# Doubling the coupling between two levels

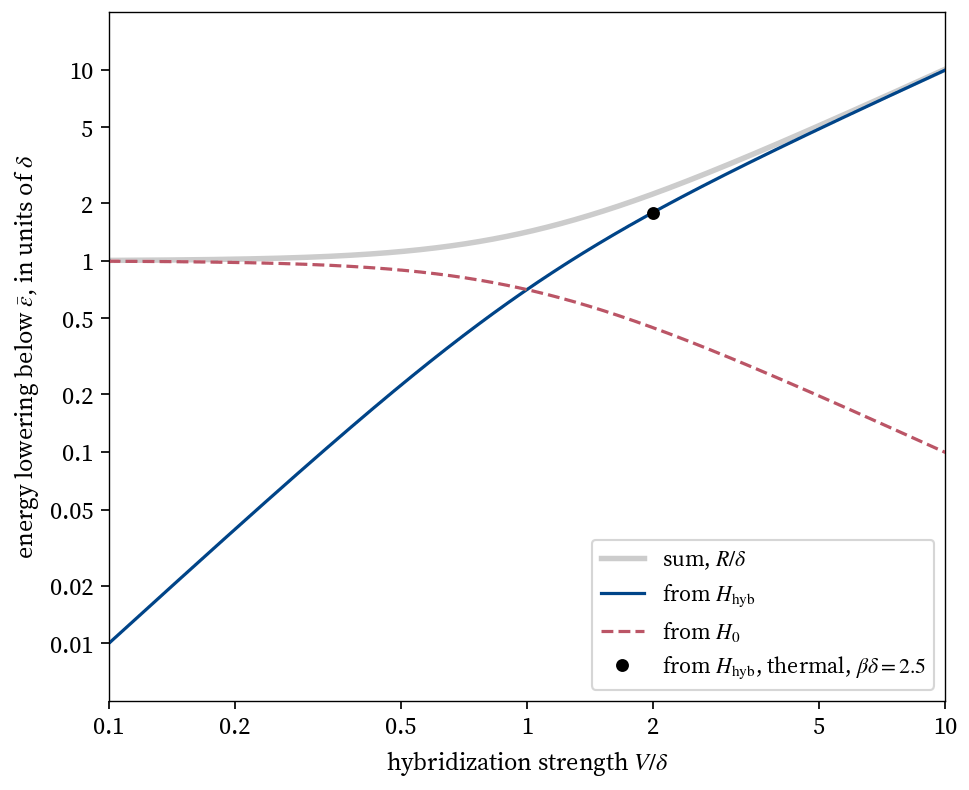

**The claim.** The coupling term $H_{\mathrm{hyb}}$ is proportional to the hybridization strength $V$. Double $V$, and its contribution to the energy lowering doubles too.

**Where it fails.** Read the blue curve at $V/\delta=0.1$ and again at $0.2$, and divide the second height by the first. Then do the same between $5$ and $10$. Only the second pair obeys the claim. On the left, the ratio you found is the square of the factor by which $V$ grew.

The model is one particle shared between an impurity level and a single bath site, whose energies lie $2\delta$ apart around their mean $\bar\varepsilon$. The curves are exact for its lower state. If the amplitudes on the two sites are $a$ and $b$, the lowering from $H_{\mathrm{hyb}}$ is

$$V\times 2|ab| .$$

The claim counts the first factor and forgets the second. At weak coupling the particle sits almost entirely on the lower site, and its small amplitude on the other one is itself proportional to $V$. Two factors of $V$ give a contribution of about $V^2/\delta$. Half of it pays for putting the particle partly on the higher site, so the level itself shifts down by only $V^2/(2\delta)$. At strong coupling $2|ab|$ approaches its maximum, 1, and only the explicit $V$ remains.

The dashed curve shows how far the sharing has gone. The lowering from the site energies, $H_0$, is $\delta(a^2-b^2)$ if $a$ belongs to the lower site, so the dashed height is simply the difference between the two populations. Read it at $V/\delta=5$: the particle is still divided about 60 to 40. Yet $2|ab|=2\sqrt{0.6\times0.4}\approx0.98$. The mixing factor is nearly full well before the populations are equal, which is why the blue curve is already so close to a straight line of slope 1 there.

The black dot is a thermal average at one temperature. It lies almost on the blue curve, so at that point warming has changed little.

**A new case.** Keep $V$ fixed and halve the spacing of the levels instead. What happens to the lowering from $H_{\mathrm{hyb}}$, in eV?

- *$V=0.1$ eV, spacing reduced from 2 eV to 1 eV.* Here $\delta$ falls from 1 to 0.5 eV, so $V/\delta$ moves from 0.1 to 0.2. Multiply each blue height by its own $\delta$: the lowering doubles, from about 0.01 to 0.02 eV, although the coupling never changed.
- *$V=1$ eV, spacing reduced from 0.4 eV to 0.2 eV.* Now $V/\delta$ moves from 5 to 10. The blue height doubles, but $\delta$ halves, and the lowering stays near 1 eV.

Tuning levels towards each other therefore strengthens this contribution while $V$ is small compared with $\delta$. Once $V$ is several times $\delta$, only a larger $V$ raises it much.